Dear colleague,

A hydrogen blister that lifts a few Mo/Si periods by bending them stops at a radius that contains neither their stiffness nor their thickness. For $N$ molecules of ideal gas at temperature $T$, and an adhesion energy $G$ per unit area, that radius is

$$a_*=\sqrt{\frac{3Nk_BT}{2\pi G}}. \tag{1}$$

I derive it here from a model with a single bending mode, work the model through with numbers, and then compare it with the general plate problem. The same calculation gives the height and the pressure, with which you can separate $N$ from $G$.

## Premises

1. Everything below the detached interface is rigid and flat. The film above it has thickness $t$, is detached over a disc of radius $a$, and is clamped at the rim, where its displacement and slope vanish.
2. The film has no initial stress and consists of isotropic, linearly elastic layers. It bends as a thin Kirchhoff plate: normals stay straight and normal, the layers are in plane stress, and the strains are linear in the displacements. These are the premises of the limit $h\ll t\ll a$, where $h$ is the height at the centre.
3. The cavity holds a fixed number $N$ of ideal-gas molecules, and there is vacuum outside. Here $N$ counts H₂ molecules, so the number of hydrogen atoms is $2N$.
4. The temperature is fixed and the rim moves quasi-statically. Detaching a unit area costs the free energy $G$, the same all over the interface.

I write $\Theta=Nk_BT$. At fixed $N$ and $T$, equilibrium is the minimum of the Helmholtz free energy of film, interface and gas,

$$F=U+\pi a^2G-\Theta\ln\frac{V}{V_0}. \tag{2}$$

Here $U$ is the elastic energy, $V$ is the cavity volume, and $V_0$ is an arbitrary reference volume that shifts $F$ by a constant. Minus the derivative of the last term with respect to $V$ is the gas pressure, $p=\Theta/V$.

## The stack enters through one stiffness

Let $w(r)$ be the upward deflection at distance $r$ from the axis, and let a prime denote $d/dr$. Let $z$ be the height within the film and $u(r)$ the radial displacement of a reference plane $z=z_0$. The radial displacement at height $z$ is then $v=u-(z-z_0)w'$, and the radial and hoop strains are $\varepsilon_r=v'$ and $\varepsilon_\theta=v/r$.

A layer with Young's modulus $E$ and Poisson ratio $\nu$ has the plate modulus $Q=E/(1-\nu^2)$. Its elastic energy per unit volume is

$$\tfrac12Q(\varepsilon_r+\varepsilon_\theta)^2-Q(1-\nu)\,\varepsilon_r\varepsilon_\theta .$$

At each height, the area integral of the second term is proportional to $\int_0^a vv'\,dr$. This integral is zero, because $v$ vanishes on the axis and at the clamped rim. In the first term,

$$\varepsilon_r+\varepsilon_\theta=\frac{(ru)'}{r}-(z-z_0)\nabla^2w,\qquad \nabla^2w=\frac{(rw')'}{r}.$$

I choose $z_0$ so that $\int Q\,(z-z_0)\,dz=0$, which removes the cross term between $u$ and $w$. The remaining term in $u$ is a square and is smallest for $u=0$. What is left is

$$U=\frac D2\int(\nabla^2w)^2\,dA,\qquad D=\int Q(z)\,(z-z_0)^2\,dz . \tag{3}$$

All the moduli and layer thicknesses thus enter through the bending stiffness $D$.

## One mode, two coordinates

The lowest polynomial in $r^2$ that has zero value and zero slope at the rim is

$$w_1(r)=h\left(1-\frac{r^2}{a^2}\right)^2 . \tag{4}$$

The model consists of this one mode, with the amplitude $h$ and the radius $a$ as its coordinates. Its Laplacian is $\nabla^2w_1=(8h/a^2)(2r^2/a^2-1)$. With $\xi=r^2/a^2$ the area element is $dA=\pi a^2\,d\xi$, and the two integrals we need are

$$V=\pi a^2h\int_0^1(1-\xi)^2\,d\xi=\frac{\pi a^2h}{3},$$

$$U=\frac{32\pi Dh^2}{a^2}\int_0^1(2\xi-1)^2\,d\xi=\frac{32\pi Dh^2}{3a^2}.$$

The free energy (2) becomes

$$F(h,a)=\frac{32\pi Dh^2}{3a^2}+\pi a^2G-\Theta\ln\frac{\pi a^2h}{3V_0}. \tag{5}$$

Its two stationarity conditions are

$$h\frac{\partial F}{\partial h}=2U-\Theta=0, \tag{6}$$

$$a\frac{\partial F}{\partial a}=-2U+2\pi a^2G-2\Theta=0. \tag{7}$$

Equation (6) is the balance of forces on the film. It says that the film stores the energy $\Theta/2$, whatever its stiffness. Equation (7) is the balance at the rim. When we add the two, the bending energy cancels and takes $D$ with it:

$$2\pi a^2G=3\Theta .$$

This is equation (1). The adhesion energy spent, $3\Theta/2$, is three times the bending energy stored.

The stiffness remains in the height and the pressure. At any radius, (6) and the gas law give

$$h=a\sqrt{\frac{3\Theta}{64\pi D}},\qquad p=\frac{\Theta}{V}=\frac{64Dh}{a^4}. \tag{8}$$

Inserting $\Theta=2\pi a_*^2G/3$ gives the equilibrium values

$$h_*=a_*^2\sqrt{\frac{G}{32D}},\qquad p_*=\frac{\sqrt{128\,DG}}{a_*^2}=\frac{2G}{h_*}. \tag{9}$$

A stiffer film makes a lower blister at a higher pressure, over the same disc. At fixed $D$, $G$ and $T$, the radius grows as $\sqrt N$, the height grows as $N$, and the pressure falls as $1/N$.

## Why the blister stops

At fixed $a$, the function (5) is strictly convex in $h$, so the height in (8) is its minimum. That height is proportional to $a$. The volume therefore grows as $a^3$, while $U$ stays at $\Theta/2$. With $\rho=a/a_*$, the free energy along this path is

$$F(a)-F(a_*)=3\Theta\left[\frac{\rho^2-1}{2}-\ln\rho\right]. \tag{10}$$

The bracket has the derivative $\rho-1/\rho$, which is negative below $\rho=1$ and positive above it. Hence $(h_*,a_*)$ is the global minimum of the model.

The energy release rate $\mathcal G$ is the free energy that film and gas give up per unit of newly detached area. From the same path,

$$\mathcal G(a)=-\frac{1}{2\pi a}\frac{d}{da}\left(U-\Theta\ln\frac{V}{V_0}\right)=\frac{3\Theta}{2\pi a^2}. \tag{11}$$

By Griffith's criterion the rim advances while $\mathcal G>G$. A detached disc smaller than $a_*$ therefore grows, its release rate falls, and it stops at $a_*$. If the interface cannot heal, a disc that starts larger than $a_*$ keeps its radius, so (1) is the radius reached by growth from below.

The fixed amount of gas is what stops the growth. If a reservoir held the pressure constant, the potential of film and load would be $U-pV=-\pi p^2a^6/(384D)$, and the release rate would be $p^2a^4/(128D)$. That rate rises with $a$, so a rim that had started to move would continue. In the closed cavity the pressure falls as $a^{-3}$, which turns the factor $a^4$ into the $a^{-2}$ of (11).

## Numbers for a few periods

I take a model stack with assumed layer thicknesses $d_{\rm Mo}$ = 3 nm and $d_{\rm Si}$ = 4 nm, so the period is $\Lambda$ = 7.0 nm. As a further assumption, each layer is an isotropic solid whose elastic constants $C_{11}$ and $C_{12}$ equal those of the bulk crystal. Its plate modulus is then $Q=C_{11}-C_{12}^2/C_{11}$.

The compiled values for Mo are $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa (Blaschke). Those for Si are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018). They give the model layers $Q_{\rm Mo}$ = 410 GPa and $Q_{\rm Si}$ = 141 GPa.

One period has the in-plane stiffness $K_1=Q_{\rm Mo}d_{\rm Mo}+Q_{\rm Si}d_{\rm Si}$. The centres of its two layers lie $\Lambda/2$ apart, so its bending stiffness about its own neutral plane is

$$D_1=\frac{Q_{\rm Mo}d_{\rm Mo}^3+Q_{\rm Si}d_{\rm Si}^3}{12}+\frac{Q_{\rm Mo}d_{\rm Mo}\,Q_{\rm Si}d_{\rm Si}}{K_1}\,\frac{\Lambda^2}{4}.$$

In a film of $n$ periods these neutral planes are spaced by $\Lambda$. Their squared distances from the common neutral plane sum to $\Lambda^2n(n^2-1)/12$, and the parallel-axis theorem gives

$$D=nD_1+K_1\Lambda^2\,\frac{n(n^2-1)}{12},\qquad t=n\Lambda . \tag{12}$$

For the model stack, $K_1$ = 1790 N/m and $D_1$ = 6.41 × 10⁻¹⁵ J.

Now put $N$ = 1.0 × 10⁶ molecules at $T$ = 300 K under the film, and give the interface an assumed adhesion energy $G$ = 0.02 J/m². Then $\Theta$ = 4.14 × 10⁻¹⁵ J, and equations (1), (9) and (12) give the following results for the model.

| Periods $n$ | $t$ (nm) | $D$ (J) | $a_*$ (nm) | $h_*$ (nm) | $p_*$ (MPa) | $h_*/t$ | $t/a_*$ |
|---|---|---|---|---|---|---|---|
| 3 | 21 | 1.95 × 10⁻¹³ | 314 | 5.60 | 7.15 | 0.27 | 0.067 |
| 4 | 28 | 4.65 × 10⁻¹³ | 314 | 3.62 | 11.0 | 0.13 | 0.089 |
| 5 | 35 | 9.11 × 10⁻¹³ | 314 | 2.59 | 15.4 | 0.074 | 0.11 |
| 6 | 42 | 1.58 × 10⁻¹² | 314 | 1.97 | 20.3 | 0.047 | 0.13 |

From three periods to six, the stiffness rises by a factor of 8.08. The height falls and the pressure rises by its square root, 2.84, and the radius stays the same. In every row the film stores 2.07 × 10⁻¹⁵ J and the interface has taken up 6.21 × 10⁻¹⁵ J. The last two columns are the ratios that premise 2 treats as small.

The four blisters in the figure become lower as the film thickens, yet all meet the base at the same radius, $a_*$ = 314 nm. Each curve is the profile (4) for one row of the table, at fixed $N$ = 1.0 × 10⁶ molecules, $T$ = 300 K and $G$ = 0.02 J/m². The vertical scale is greatly exaggerated.

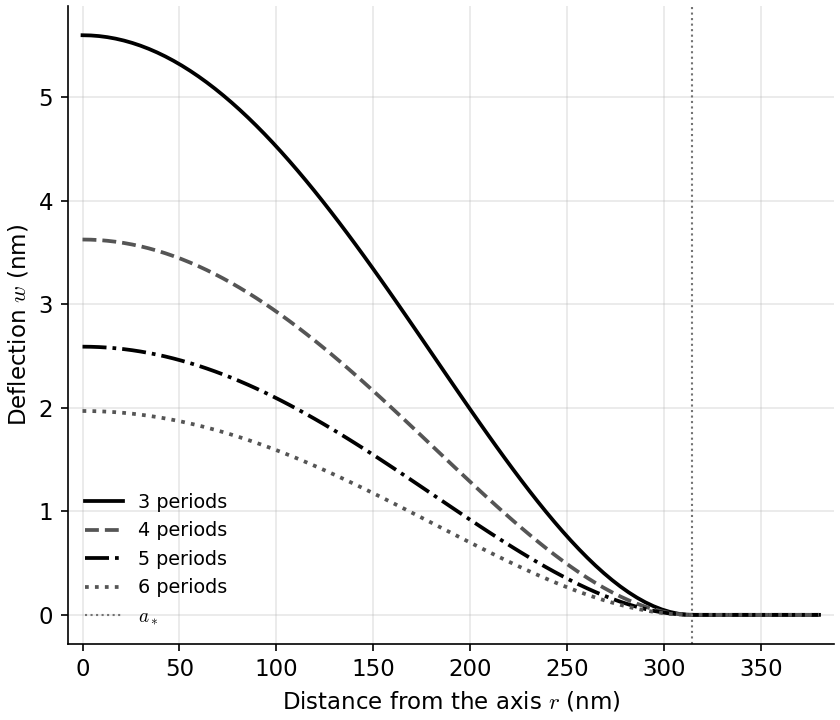

## Comparison with the general plate problem

**Further modes do not change the solution.** Applying the Laplacian twice to (4) gives the constant $\nabla^4w_1=64h/a^4$. With the pressure in (8), the mode therefore satisfies the plate equation $D\nabla^4w=p$ at every point of the disc.

It is also the shape of least energy. Write any clamped axisymmetric deflection as $w=w_1+\eta$, with $h$ chosen so that $w_1$ carries the whole volume. Then $\eta$ is clamped and $\int\eta\,dA=0$. Two integrations by parts, whose rim terms vanish, give

$$\int\nabla^2w_1\,\nabla^2\eta\,dA=\int\eta\,\nabla^4w_1\,dA=\frac{64h}{a^4}\int\eta\,dA=0 .$$

It follows that $U[w]=U[w_1]+U[\eta]$. The addition $\eta$ raises the bending energy and leaves the gas and adhesion terms unchanged. The minimum of the one-mode model is thus the exact minimum over all clamped axisymmetric deflections.

**The radius follows from a scaling argument.** Take a clamped blister of any outline, with detached area $A$ and in-plane position $\mathbf x$. Enlarge it by a factor $\lambda$ in width and in height, keeping the film itself the same:

$$w(\mathbf x)\to\lambda\,w(\mathbf x/\lambda),\qquad \mathbf u(\mathbf x)\to\mathbf u(\mathbf x/\lambda).$$

Every curvature and every linear strain is divided by $\lambda$, while the area is multiplied by $\lambda^2$. An elastic energy that is quadratic in these strains is therefore unchanged. This holds for any sequence of layers, isotropic or not, provided their properties do not vary along the film. The volume is multiplied by $\lambda^3$, so

$$F(\lambda)=U+\lambda^2GA-3\Theta\ln\lambda+\text{const}.$$

If the blister is in equilibrium along its whole rim, $F$ is stationary at $\lambda=1$, and

$$A=\frac{3Nk_BT}{2G}. \tag{13}$$

This is the general statement, and for a circle it is (1). The 3 is the scaling exponent of the volume, the 2 is that of the area, and the stiffness is absent because the exponent of the bending energy is zero. Adding (6) and (7) performed this same enlargement within the model, since it varied $h$ and $a$ in proportion.

**A wrong mode gives the right radius.** The scaling argument also applies to a trial shape that fails the plate equation. For $w=h(1-r^2/a^2)^3$ the integrals are

$$V=\frac{\pi a^2h}{4},\qquad U=\frac{48\pi Dh^2}{5a^2}.$$

Conditions (6) and (7) keep their form, so the radius is again (1). The height is too large by the factor $\sqrt{10/9}$ = 1.05, and the pressure is too large by the factor $4/\sqrt{10}$ = 1.26. Agreement of a measured radius with (1) therefore does not test the profile (4).

## What brings the stiffness back

Suppose that relaxing a premise adds to $F$ a term $\Delta F$ that scales as $\lambda^m$ under the enlargement. Stationarity then requires $2\pi a^2G=3\Theta-m\,\Delta F$. To first order in the added term, the radius shifts by

$$\frac{\delta a}{a_*}=-\frac{m\,\Delta F}{6\Theta}, \tag{14}$$

with $\Delta F$ evaluated on the unperturbed blister. I apply this to four terms, one at a time, keeping the rigid base and the clamped rim. The numbers refer to the four-period film of the table.

**Outside pressure.** A pressure $p_0$ above the film adds $\Delta F=p_0V$, with $m=3$. Since $V=\Theta/p_*$,

$$\frac{\delta a}{a_*}=-\frac{p_0}{2p_*}.$$

For growth against $p_0$ = 100 kPa, the shift is −0.45 %.

**Initial stress.** A uniform biaxial stress $\sigma$, counted positive in tension, does work on the strain $w'^2/2$ that comes with a slope. This adds

$$\Delta F=\frac{\sigma t}{2}\int w_1'^2\,dA=\frac{2\pi}{3}\sigma th^2,$$

with $m=2$. Using the height in (8),

$$\frac{\delta a}{a_*}=-\frac{\sigma t\,a_*^2}{96D}.$$

Compression enlarges the blister. For an assumed stress $\sigma$ = −100 MPa, the radius grows by 0.62 %.

**A non-ideal gas.** A second virial coefficient $B$, defined by $pV=\Theta(1+NB/V)$, adds $\Delta F=\Theta NB/V$, with $m=-3$. The shift is

$$\frac{\delta a}{a_*}=\frac{Bp_*}{2k_BT}.$$

For an assumed $B$ = 0.025 nm³ per molecule, the radius grows by 3.3 %.

**Stretching of the film.** For this term I give all layers a common Poisson ratio, so that stretching of the neutral plane does not couple to bending. With $u=0$, the strain $w'^2/2$ costs the energy

$$\frac K8\int w_1'^4\,dA=\frac{32\pi Kh^4}{105\,a^2},\qquad K=nK_1 .$$

Letting $u$ relax lowers this energy but cannot make it negative. If $u$ is enlarged in proportion to $w$, the stretching strains stay the same, so $m=2$. Equations (8) and (14) then give the bounds

$$-\frac{Kh_*^2}{210\,D}\le\frac{\delta a}{a_*}\le0 .$$

To first order, stretching reduces the model's radius by at most 0.097 %.

The first three shifts contain $D$, either directly or through $p_*$, and so does the bound on the fourth. The independence of stiffness in (1) rests on the vacuum, the unstressed film, the ideal gas and the small deflection, with the base kept rigid and the rim clamped. For the parameters chosen here, the virial shift is the largest of the four.

Small deflection and ideal gas together also restrict the adhesion energy. Because $p_*h_*=2G$, the two small parameters have a product that does not depend on $N$:

$$\frac{h_*}{t}\cdot\frac{Bp_*}{k_BT}=\frac{2GB}{k_BT\,t}.$$

For both to be small we need $G\ll k_BT\,t/(2B)$. This limit is 2.3 J/m² for the four-period model, and the assumed $G$ is less than a hundredth of it.

## Reading a blister

By (1), a measured radius determines the ratio $N/G$ without any elastic data. A measured height, together with the stiffness (12), separates the two. Solving (8) for $\Theta$ and inserting the result in (11) gives

$$N=\frac{64\pi Dh^2}{3a^2k_BT},\qquad \mathcal G=\frac{32Dh^2}{a^4}. \tag{15}$$

The first relation uses the force balance and the gas law, so it holds wherever the rim has come to rest. The second equals $G$ for a blister that has grown to its equilibrium radius and still has the same gas content and temperature. For any other blister at rest, $\mathcal G\le G$, and it is a lower bound on the adhesion energy.

As an illustration, suppose you read $a$ = 400 nm and $h$ = 5 nm on the four-period model film at 300 K. Equation (15) then gives $N$ = 1.18 × 10⁶ molecules and $\mathcal G$ = 0.0145 J/m².

By (9), equilibrium blisters on one interface under one film share the value $h/a^2=\sqrt{G/(32D)}$, whatever gas each has collected. A plot of their heights against their squared radii is then a straight line through the origin, and $32D$ times the square of its slope is the adhesion energy.